\section*{Sticking coefficient of P$_4$ on GaP: what if the leftover tetramer does not leave?}

\subsection*{Question}

I am working through the Foxon--Joyce model for molecular beam epitaxy and applying it to GaP grown with either P$_2$ or P$_4$. Dimers dissociate one at a time, so their sticking coefficient can reach 1. Tetramers react in pairs: four of the eight atoms go into the crystal and the other four leave as a new P$_4$ molecule. That gives a sticking coefficient of at most $1/2$.

What bothers me is the word ``leave''. The new P$_4$ is formed on the surface, where other P$_4$ molecules are sitting in a weakly bound state. Why can't it join them and get a second chance? Where does the derivation exclude this, and how much would it change the P$_4$ flux I need?

\subsection*{Answer}

The derivation excludes it in a single factor of 2, the one that sets the ceiling of $1/2$. If the new tetramer rejoins the adsorbed ones with probability $r$, the ceiling becomes $1/(2-r)$, and the P$_4$ flux needed for stoichiometric growth falls by $rJ_{\mathrm{III}}/4$. The sticking coefficient at low supply keeps its leading term.

\textbf{Where the assumption enters.} Let $J_4$ be the flux of P$_4$ molecules and $J_{\mathrm{III}}$ the flux of Ga atoms, both per unit area and time. Every arriving P$_4$ enters a mobile precursor state with areal density $n$ and desorption lifetime $\tau$. Pair reactions occur at the rate $kn^2$ per unit area, counted in events. I take all Ga to stay on the surface and no phosphorus to leave the finished crystal.

Each event removes two tetramers from the precursor state. If the product tetramer goes straight to the gas, the steady state is
\begin{equation}
J_4=\frac{n}{\tau}+2kn^2 .
\end{equation}
Each event incorporates four atoms, one tetramer's worth, so $S_4=kn^2/J_4$. Since $2kn^2\le J_4$, it follows that $S_4\le 1/2$.

Now let the product return to the precursor state with probability $r$, independent of $n$, and from then on behave like any new arrival. An event then removes $2-r$ tetramers on average:
\begin{equation}
J_4=\frac{n}{\tau}+(2-r)kn^2,\qquad S_4=\frac{kn^2}{J_4}.
\label{eq:balance}
\end{equation}
The original model is $r=0$.

\textbf{The correction to the sticking coefficient.} Suppose first that free Ga is in surplus, so that $k$ is constant. With $x=k\tau^2J_4$ and $u=n/(J_4\tau)$, the balance reads $1=u+(2-r)xu^2$. Its positive root gives
\begin{equation}
S_4=xu^2=\frac{4x}{\left[1+\sqrt{1+4(2-r)x}\right]^2}.
\label{eq:full}
\end{equation}
Differentiating at $r=0$, with $q=\sqrt{1+8x}$, gives the first correction:
\begin{equation}
S_4\simeq S_4^{(0)}\left[1+r\,\frac{q-1}{2q}\right],\qquad
S_4^{(0)}=\frac{4x}{(1+q)^2}.
\label{eq:first}
\end{equation}

The two limits show what changes:
\begin{itemize}
\item At low supply, $S_4=x-2(2-r)x^2+\dots$, so the term linear in $J_4$ does not contain $r$. Most tetramers desorb before they meet a partner, and a returned one does the same.
\item At high supply, $S_4\to 1/(2-r)$, which is $1/2+r/4$ to first order.
\end{itemize}

The second limit also follows from counting chances. When desorption from the precursor state drops out, each entry into that state contributes half a tetramer to the crystal and causes $r/2$ further entries. Hence
\begin{equation}
S_4=\frac12\left[1+\frac r2+\left(\frac r2\right)^2+\dots\right]=\frac{1}{2-r}.
\end{equation}

\textbf{The correction to the required flux.} Stoichiometric growth needs one P atom per Ga atom, so $4kn^2=J_{\mathrm{III}}$. Let $k$ now denote the rate constant on the Ga-rich surface, its largest value; as free Ga is used up, the effective constant falls continuously towards zero. The smallest sufficient flux is the one that meets the condition with the full $k$, at $n=\sqrt{J_{\mathrm{III}}/(4k)}$. Inserting this in \eqref{eq:balance} gives
\begin{equation}
J_4^{\min}=\frac1\tau\sqrt{\frac{J_{\mathrm{III}}}{4k}}+\frac{2-r}{4}\,J_{\mathrm{III}} .
\label{eq:min}
\end{equation}
For $r=0$ the second term is the familiar bound $J_{\mathrm{III}}/2$; the first replaces molecules that desorb unreacted. The correction is $-rJ_{\mathrm{III}}/4$, with no higher powers of $r$ and no dependence on $k$ or $\tau$.

Above this flux, free Ga becomes scarce until uptake matches supply. Then $S_4=J_{\mathrm{III}}/(4J_4)$ whatever the value of $r$. A sticking coefficient measured in that regime therefore says nothing about your question.

\textbf{How large is it for GaP?} Take a Ga flux of 6 $\mathrm{nm^{-2}\,s^{-1}}$. For the surface kinetics I use a model with assumed values $\tau=$ 1 ms, $k=$ 5000 $\mathrm{nm^2\,ms^{-1}}$ and $r=$ 0.2. The results below belong to this model; they are not measured properties of GaP.

First, a P$_4$ flux of 2 $\mathrm{nm^{-2}\,s^{-1}}$, which leaves Ga in surplus. Here $x=$ 10.0 and $q=$ 9.00.

\begin{center}
\begin{tabular}{ll}
Treatment & $S_4$ \\
\hline
Product always leaves, $r=0$ & 0.400 \\
First correction, \eqref{eq:first} & 0.436 \\
Full expression, \eqref{eq:full} & 0.439 \\
\end{tabular}
\end{center}

The first correction raises the sticking coefficient by 8.9\%. The ceiling moves from $1/2$ to 0.556.

Next, the flux needed for stoichiometric growth. Equation \eqref{eq:min} gives 3.55 $\mathrm{nm^{-2}\,s^{-1}}$ for $r=0$ and 3.25 $\mathrm{nm^{-2}\,s^{-1}}$ with returns, a reduction of 8.5\%. Because $r$ cannot exceed 1, the reduction at this Ga flux can never be more than 1.50 $\mathrm{nm^{-2}\,s^{-1}}$.

The plot below shows the Ga-surplus expression \eqref{eq:full} for three values of $r$ together with the Ga-limited value $J_{\mathrm{III}}/(4J_4)$, at a fixed Ga flux of 6 $\mathrm{nm^{-2}\,s^{-1}}$, $\tau=$ 1 ms and $k=$ 5000 $\mathrm{nm^2\,ms^{-1}}$. The sticking coefficient at each P$_4$ flux is the lower of the two, so each crossing marks $J_4^{\min}$ for that $r$. The crossing moves to smaller flux as $r$ grows, and to the right of it $S_4$ follows the common Ga-limited curve.

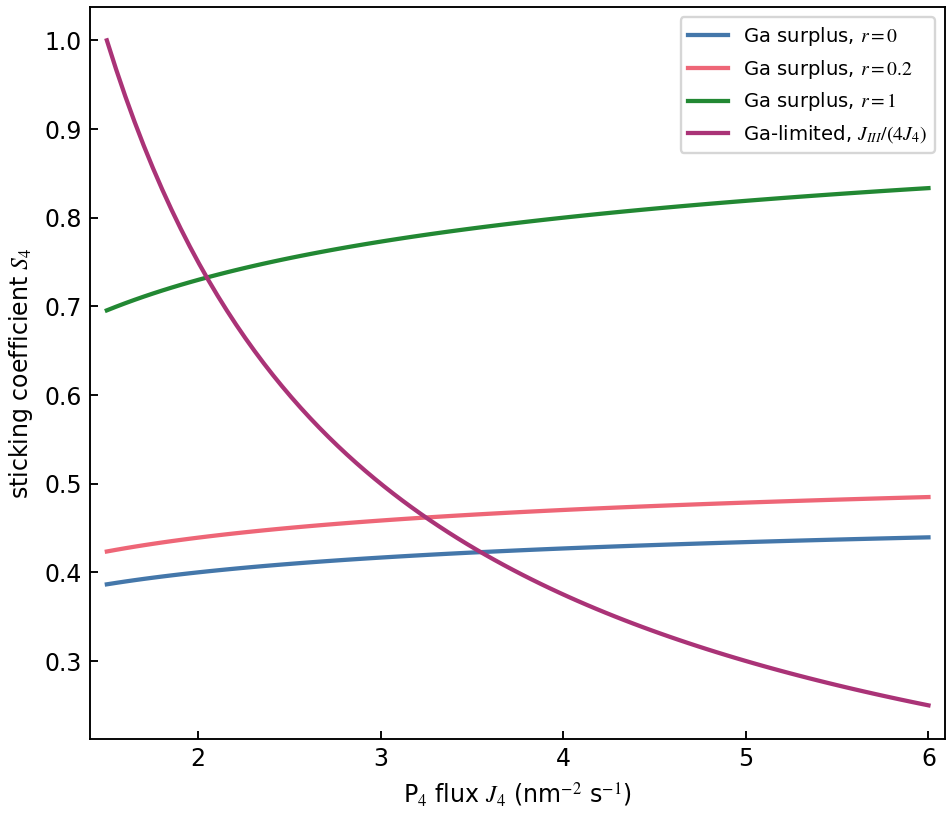

\textbf{And P$_2$?} A dimer that dissociates by itself puts both atoms into the crystal and leaves no product molecule, so $r$ has nothing to act on. If dissociation on free Ga is much faster than desorption, the sticking coefficient is 1 until the supply reaches $J_2=J_{\mathrm{III}}/2$. Above that, $S_2=J_{\mathrm{III}}/(2J_2)$.

The threshold is thus 3.00 dimers $\mathrm{nm^{-2}\,s^{-1}}$. Counted in phosphorus atoms, the model needs 2.37 times as much phosphorus from P$_4$ as from P$_2$ when the product always leaves, and 2.17 times as much when it can return. Second chances narrow the gap between the two beams. For $r=1$ and no desorption from the precursor state, the gap would close: $S_4=1$ and $J_4^{\min}=J_{\mathrm{III}}/4$.

\textbf{How you could find $r$.} Divide \eqref{eq:min} by $J_{\mathrm{III}}$:
\begin{equation}
\frac{J_4^{\min}}{J_{\mathrm{III}}}=\frac{2-r}{4}+\frac{1}{2\tau\sqrt{k}}\,\frac{1}{\sqrt{J_{\mathrm{III}}}} .
\end{equation}
Determine the threshold at several Ga fluxes and one temperature, with $k$, $\tau$ and $r$ unchanged, and plot the left side against $1/\sqrt{J_{\mathrm{III}}}$. The points lie on a straight line. An intercept of $1/2$ means that the product tetramer leaves; a lower one gives $r$ directly.